Schwinger term and bosonic form of the linearised kinetic energy: margin comments

1. At "linear branch": premises and signs

Non-interacting fermions of one flavour move on a ring of length L. There are two species, right movers (subscript R, sign r = +1) and left movers (subscript L, sign r = −1). Wave number and energy are measured from the Fermi point of each branch, and the dispersion is r vF k for every k, with vF > 0. We set ħ = 1 until comment 12. The fields are

ψ_r(x) = L^(−1/2) Σ_k exp(ikx) c_r(k).

The anticommutator of c_r(k) with its own adjoint is 1, and all other anticommutators vanish. The boundary condition is antiperiodic, so k = 2πj/L with j = ±1/2, ±3/2, and so on. No level then lies at zero energy, and the Dirac sea |0⟩, in which all levels of negative energy are filled, is the unique ground state. Energy and particle numbers are counted from the sea:

H0 = Σ_r Σ_k r vF k [c_r†(k)c_r(k) − ⟨0|c_r†(k)c_r(k)|0⟩],
N_r = Σ_k [c_r†(k)c_r(k) − ⟨0|c_r†(k)c_r(k)|0⟩].   (1)

For q = 2πm/L with integer m, the density modes and the density measured from the sea are

ρ_r(q) = Σ_k c_r†(k+q)c_r(k) for q ≠ 0,   ρ_r(q = 0) = N_r,
ρ_r(x) = (1/L) Σ_q exp(−iqx) ρ_r(q).   (2)

The argument, q or x, tells which of the two is meant. With this convention ρ_r(q) adds momentum q, and its adjoint is ρ_r(−q). The opposite Fourier convention exchanges q and −q and so reverses the sign of the commutator derived below.

2. At "filled sea": the states on which the operators act

Take the right branch and label its levels by j. Write c(j) for the annihilator, n(j) = c†(j)c(j), N = N_R, and Δ = 2πvF/L for the level spacing. With θ the unit step function, the energy of the branch and its density modes (m ≠ 0) are

H_R = Δ Σ_j j [n(j) − θ(−j)],   J(m) = ρ_R(2πm/L) = Σ_j c†(j+m)c(j),   (3)

and J(0) = N. A particle in a level j > 0 or a hole in a level j < 0 costs Δ|j|, which is at least Δ/2. The configurations of finite energy are therefore those that differ from the sea in finitely many levels. We admit these configurations and their finite linear combinations, and every operator identity below is meant on such states.

Each admitted state has a width: an integer W ≥ 0 such that all levels below −W are filled and all levels above W are empty. The term c†(j+m)c(j) gives zero unless j is occupied and j+m is empty, which requires j < W and j+m > −W. Finitely many j meet both conditions. Hence J(m) acts as a finite sum and produces an admitted state, for which W + |m| serves as a width. Products of density modes are thus defined without any further regulator.

3. At "shift the summation index": the step that is not allowed

The anticommutation rules give

[c†(j₁)c(j₂), c†(j₃)c(j₄)] = δ(j₂,j₃) c†(j₁)c(j₄) − δ(j₁,j₄) c†(j₃)c(j₂),   (4)

where δ with two arguments is the Kronecker symbol. Applied term by term for m > 0, it yields

[J(−m), J(m)] = Σ_j [n(j) − n(j+m)].

Splitting this into two sums and renaming j+m as j in the second would give zero. On an admitted state, however, each of the two sums counts infinitely many filled levels, so the splitting is undefined. Taken as it stands, the summand on the sea is θ(−j) − θ(−j−m). It equals 1 for the m levels with −m < j < 0 and vanishes elsewhere, so the sum is m.

A norm confirms both sign and size. The state J(m)|0⟩ is a sum of m orthonormal particle-hole states, one for each level from which a step of m leads out of the sea. The state J(−m)|0⟩ vanishes, because every downward step ends on a filled level. It follows that

⟨0|[J(−m), J(m)]|0⟩ = ‖J(m)|0⟩‖² = m.

A vanishing commutator would contradict this positive norm.

4. At "the commutator is a number": from an expectation value to an operator identity

To treat all admitted states and unequal momenta with finite sums, keep the 2Λ levels with |j| < Λ, where Λ is a positive integer. Let J_Λ(m) contain those terms of J(m) whose initial and final levels both lie in this window. By (4), the commutator of two bilinears is the bilinear built from the commutator of their one-particle matrices, so it suffices to follow a single particle.

Take m and m′ positive. Both orders of the two operators carry a particle from j to j+m′−m. In the order J_Λ(−m)J_Λ(m′) it passes through j+m′, which is possible if j+m′ < Λ. In the reverse order it passes through j−m, which is possible if j−m > −Λ. Where both routes are open they cancel, and two edge terms remain:

[J_Λ(−m), J_Λ(m′)] = Σ_(j < −Λ+m) c†(j+m′−m)c(j) − Σ_(j > Λ−m′) c†(j+m′−m)c(j).   (5)

In both sums the initial and final levels lie in the window.

Apply (5) to a state of width W and choose Λ ≥ W + m + m′. By comment 2, the window operators on the left then act as the unrestricted ones do. Every term of the second sum tries to remove a particle from an empty level and gives zero. For m ≠ m′, every term of the first sum tries to move a particle into a filled level and also gives zero. For m = m′, the first sum counts the particles in the lowest m levels of the window, all of which are filled, and gives m. The outcome depends neither on the state nor on Λ.

Two steps in the same direction commute, because the intermediate level lies between the initial and final ones and both routes are open. The operator J(0) = N commutes with every J(m), since each term of J(m) conserves particle number. Antisymmetry of the commutator covers the case of negative m and m′. For all integers, therefore,

[J(−m), J(m′)] = m δ(m,m′).   (6)

The right side is the Schwinger term. A commutator of finite matrices has zero trace, so it cannot equal m on the whole state space of the window; on a completely filled window, for instance, (5) gives zero. The constant in (6) comes from the condition that the bottom of the band is filled and its top empty.

5. At "opposite sign for left movers"

Label the left-moving level of wave number k = −2πj/L by j. Its energy is Δj and the sea fills j < 0, so in these labels the left branch is a copy of the right one. Its step operators J_L(m) obey (6). Adding momentum q = 2πm/L now lowers j by m, so ρ_L(q) = J_L(−m). Bilinears of different branches commute by (4). With m = qL/2π, and s a second branch label,

[ρ_r(−q), ρ_s(q′)] = r δ(r,s) δ(q,q′) qL/2π.   (7)

Inserting (7) into (2) gives the form in real space,

[ρ_r(x), ρ_r(y)] = (r/(2πL)) Σ_q q exp(iq(x−y)) = −(ir/2π) ∂δ(x−y)/∂x.

Here δ(x) = (1/L) Σ_q exp(iqx) is the periodic delta function, and the equation holds after integration with smooth periodic test functions.

6. At "define bosons": normalisation and vacuum

For m > 0 put a(m) = J(−m)/√m, so that a†(m) = J(m)/√m. Equation (6) becomes

[a(m), a†(m′)] = δ(m,m′),   [a(m), a(m′)] = 0.   (8)

The mode m = 0 cannot be normalised in this way. It is the number N, which commutes with all the a(m) and a†(m), so the bosons act within a sector of fixed N and each sector needs its own vacuum.

Let |N⟩ be the configuration with all levels j < N filled and the rest empty. Every downward step in it ends on a filled level, so a(m)|N⟩ = 0 for all m > 0. For N > 0 it has particles at j = 1/2, …, N − 1/2. For N < 0 it has holes at j = −1/2, …, −(|N| − 1/2). In both cases its energy is

E(N) = Δ Σ_(n=1 to |N|) (n − 1/2) = ΔN²/2 = (πvF/L) N².   (9)

The absence of a term linear in N comes from the antiperiodic boundary condition. Shifting all wave numbers by 2πφ/L, with the level labels and the reference state kept, adds Δφ(N_R − N_L) to H0 and leaves (7) unchanged. For periodic fields, φ = 1/2, the right branch would have ΔN(N+1)/2 in place of (9). We keep φ = 0.

7. At "the density modes are eigenmodes": where linearity enters

By (4), the commutator of H_R with c†(j+m)c(j) is that same operator multiplied by the energy difference Δ(j+m) − Δj = mΔ. Because the dispersion is linear, this difference does not depend on j and can be taken out of the sum:

[H_R, J(m)] = mΔ J(m).   (10)

For both branches this reads [H0, ρ_r(q)] = r vF q ρ_r(q). The Heisenberg operator is then ρ_r(q,t) = exp(i r vF q t) ρ_r(q), and (2) gives ρ_r(x,t) = ρ_r(x − r vF t, 0). A density profile on one branch moves rigidly with velocity r vF.

Now define the candidate

H_B = Δ Σ_(m>0) m a†(m)a(m) + ΔN²/2.   (11)

The sum is finite on a state of width W, because a(m) annihilates that state for m ≥ 2W. By (8), H_B obeys the same commutation rule (10) as H_R, and by (9) the two agree on every |N⟩. They therefore agree on all states

|N; ν⟩ = Π_(m>0) [a†(m)^ν(m) / √(ν(m)!)] |N⟩,   (12)

where the ν(m) are non-negative integers, finitely many of them non-zero. The common eigenvalue is ΔN²/2 + MΔ, with M = Σ m ν(m). Equal commutators leave open whether there are further fermion states, orthogonal to all states (12), on which H_R and H_B differ. The next comment excludes this.

8. At "the boson states are complete": a count

Take any admitted configuration with number N and list its occupied levels in descending order, f₁ > f₂ > f₃ > …. In |N⟩ the i-th of them is N − i + 1/2. Define the displacements

λ_i = f_i − (N − i + 1/2).

Since f_i exceeds the next occupied level by at least 1, the λ_i do not increase with i. Deep in the sea, the number of occupied levels at or above f_i is N + 1/2 − f_i. That number is also i, so λ_i = 0 for all sufficiently large i. The λ_i are thus non-negative integers in non-increasing order with a finite sum M: they form a partition of M. Conversely, every partition defines one admitted configuration with number N.

Raising the i-th particle by λ_i levels costs Δλ_i, so the energy of the configuration is ΔN²/2 + MΔ. The eigenspace of H_R with given N and M therefore has dimension p(M), the number of partitions of M, with p(0) = 1.

On the boson side, a set of occupations with Σ m ν(m) = M is also a partition of M, the one in which the part m occurs ν(m) times. There are thus p(M) states (12) with given N and M. They are orthonormal by (8) and a(m)|N⟩ = 0, and by comment 7 they lie in the eigenspace just counted. In a space of dimension p(M), any p(M) orthonormal vectors form a basis. Every admitted state is consequently a finite combination of the states (12), and

H_R = H_B   (13)

holds as an operator identity. The same argument applies to the left branch.

9. At "a boson is a superposition of particle-hole pairs": the case M = 2

For N = 0 and M = 2 the two fermion configurations are

|A⟩ = c†(3/2)c(−1/2)|0⟩,   |B⟩ = c†(1/2)c(−3/2)|0⟩.

Equation (3) gives J(2)|0⟩ = |A⟩ + |B⟩ and J(1)|0⟩ = c†(1/2)c(−1/2)|0⟩. To apply J(1) once more, use (4):

[J(1), c†(1/2)c(−1/2)] = c†(3/2)c(−1/2) − c†(1/2)c(−3/2).

The square of c†(1/2)c(−1/2) vanishes, so J(1)²|0⟩ = |A⟩ − |B⟩. The two normalised boson states are

a†(2)|0⟩ = (|A⟩ + |B⟩)/√2,   a†(1)²|0⟩/√2 = (|A⟩ − |B⟩)/√2.

Both have energy 2Δ. The minus sign produced by Fermi statistics makes the state with one boson of energy 2Δ orthogonal to the state with two bosons of energy Δ.

10. At "energy as density squared": the meaning of the colons

Collect both branches in one family of bosons labelled by q ≠ 0:

b(q) = (2π/(L|q|))^(1/2) ρ_R(−q) for q > 0,
b(q) = (2π/(L|q|))^(1/2) ρ_L(−q) for q < 0.

These are the a(m) of the two branches, with m = |q|L/2π. The sign r in (7) compensates the sign of q, so [b(q), b†(q′)] = δ(q,q′) throughout, and mΔ = vF|q|.

Colons denote boson normal ordering: each b† is placed to the left of each b, and N_r is left as it is. This differs from normal ordering of the four Fermi operators in ρ_r(x)², which gives zero because ψ_r(x) occurs twice and Fermi operators anticommute under that ordering.

In the integral of ρ_R(x)², orthogonality of the exponentials in (2) pairs q with −q. After ordering, the terms q and −q are equal, which supplies a factor 2:

∫₀ᴸ :ρ_R(x)²: dx = (1/L)[N_R² + 2 Σ_(q>0) ρ_R(q)ρ_R(−q)] = N_R²/L + (1/π) Σ_(q>0) q b†(q)b(q).

The left branch gives the same expression with N_L, |q| and q < 0. Multiplying by πvF and using (11) and (13) for each branch, we obtain

H0 = πvF ∫₀ᴸ :[ρ_R(x)² + ρ_L(x)²]: dx = Σ_(q≠0) vF|q| b†(q)b(q) + (πvF/L)(N_R² + N_L²).   (14)

Equations (7) and (14) rest on these premises: a dispersion that is linear without bound, a ring of finite length with antiperiodic fields, and states that differ from the sea in finitely many levels.

Without the colons, each pair of modes ±q would contribute one extra Schwinger term, (πvF/L)m = mΔ/2. The modes up to m = K would add ΔK(K+1)/4 per branch, which diverges as K grows. The ordering removes this constant and gives the sea zero energy, as (1) requires.

The prefactor can be checked with a uniform excess density ρ on the right branch. It moves the edge of the filled region to k = 2πρ, and the energy per length is the integral of vF k dk/2π from 0 to 2πρ. This equals πvFρ², in agreement with (14).

11. At "the partition functions agree"

Let one branch exchange energy and particles with a reservoir at temperature T and chemical potential μ. Put β = 1/(kB T), w = exp(−βΔ) and z = exp(βμ), so that 0 < w < 1.

In the fermion basis, each level j = n − 1/2 with n ≥ 1 is either empty or holds a particle of weight z w^(n−1/2). Each level j = −(n − 1/2) is either filled or holds a hole of weight w^(n−1/2)/z. These choices are independent, so

Z_F = Π_(n≥1) [1 + z w^(n−1/2)] [1 + w^(n−1/2)/z].   (15)

In the basis (12), the sum over N separates from the sums over the ν(m), each of which is a geometric series:

Z_B = Z_N Z_osc,   Z_N = Σ_N z^N w^(N²/2),   Z_osc = Π_(m≥1) 1/(1 − w^m),   (16)

with N running over all integers. The products converge because Σ w^n does, and Z_N converges because w^(N²/2) falls faster than any power z^N grows. By comment 8, (15) and (16) sum the same positive weights with the same multiplicities, so Z_F = Z_B. This equality is Jacobi's triple product identity, here obtained from the count of states. For the ring with two branches, both sides are squared.

The number factor cannot be dropped. At z = 1, the expansion of (15) begins with 1 + 2w^(1/2), from the sea and the states N = ±1, whereas Z_osc contains no half-integer power of w.

At μ = 0, applying −∂/∂β to ln Z_F and ln Z_B gives two expressions for the mean energy of a branch:

U_F = 2Δ Σ_(n≥1) (n − 1/2) w^(n−1/2) / [1 + w^(n−1/2)],
U_osc = Δ Σ_(m≥1) m w^m / (1 − w^m),
U_N = (Δ/2) Σ_N N² w^(N²/2) / Z_N,
U_F = U_osc + U_N.   (17)

12. At "a nanotube segment": ends, flavours and numbers

Model a metallic carbon nanotube segment of length D = 500 nm by non-interacting linear branches with vF = 8 × 10⁵ m/s. We assume g = 4 independent flavours, standing for spin and valley, each with one right and one left branch. We also assume ends that reflect without mixing flavours, with ψ_L(0) = ψ_R(0) and ψ_L(D) = −ψ_R(D). The numbers below belong to this model.

A segment is not a ring, so it must first be mapped onto one. Define Ψ(x) = ψ_R(x) for 0 ≤ x ≤ D and Ψ(x) = ψ_L(−x) for −D ≤ x ≤ 0. The reflection x → −x turns the left mover into a right mover. The first end condition makes Ψ continuous at x = 0, and the second gives Ψ(−D) = −Ψ(D). Each flavour is therefore one right-moving branch on an antiperiodic ring of length L = 2D, with k = πj/D. Equations (6), (13) and (15) to (17) apply to it, and with ħ restored

Δ = πħvF/D = 3.31 meV,   Δ/kB = 38.4 K.

The lowest boson has q = π/D = 6.28 × 10⁶ m⁻¹, Schwinger term qL/2π = 1 and energy Δ. Adding one particle to the sea of a flavour, or removing one, costs at least Δ/2 = 1.65 meV by (9).

Take T = 20 K and μ = 0, with a reservoir assumed to leave the levels unchanged. Then w = 0.1467. With all indices carried to magnitude 30, the partition function of one flavour is

from fermions: Z_F = 2.17483;
from bosons: Z_N = 1.80927 and Z_osc = 1.20205, with product Z_B = 2.17483.

The partition function of the segment is the g-th power, 22.37. Its thermal energy from the fermion sum is gU_F = 6.454 meV. The bosonic form divides the same energy into gU_osc = 3.012 meV in density oscillations and gU_N = 3.442 meV in fluctuations of the particle numbers, with sum 6.454 meV. At this length and temperature the number term of the Hamiltonian carries 53.3 percent of the thermal energy of the model segment.

How does this division of the thermal energy change with temperature? The plot shows U_N and U_osc as shares of the fermion result U_F, at fixed D = 500 nm and μ = 0; their sum is the whole of U_F at every temperature, as (17) requires. The number term dominates in the cold segment, because adding or removing a particle costs only Δ/2 while the lowest boson costs Δ, but the density oscillations overtake it well before T reaches Δ/kB = 38.4 K.

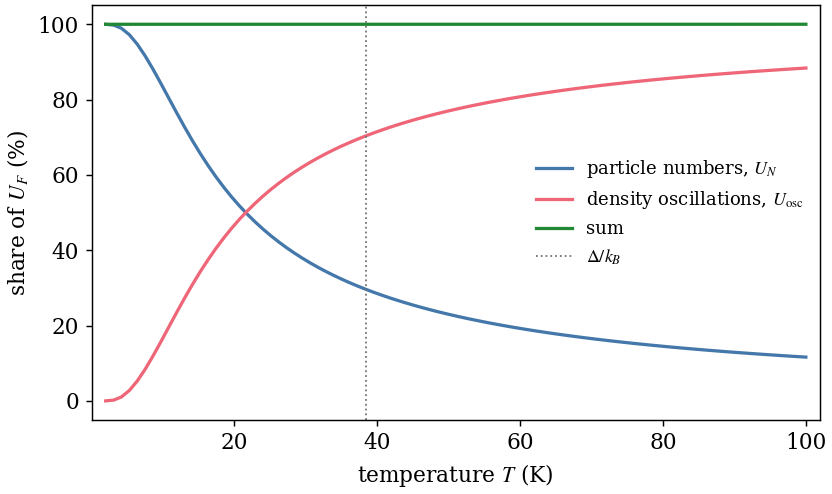

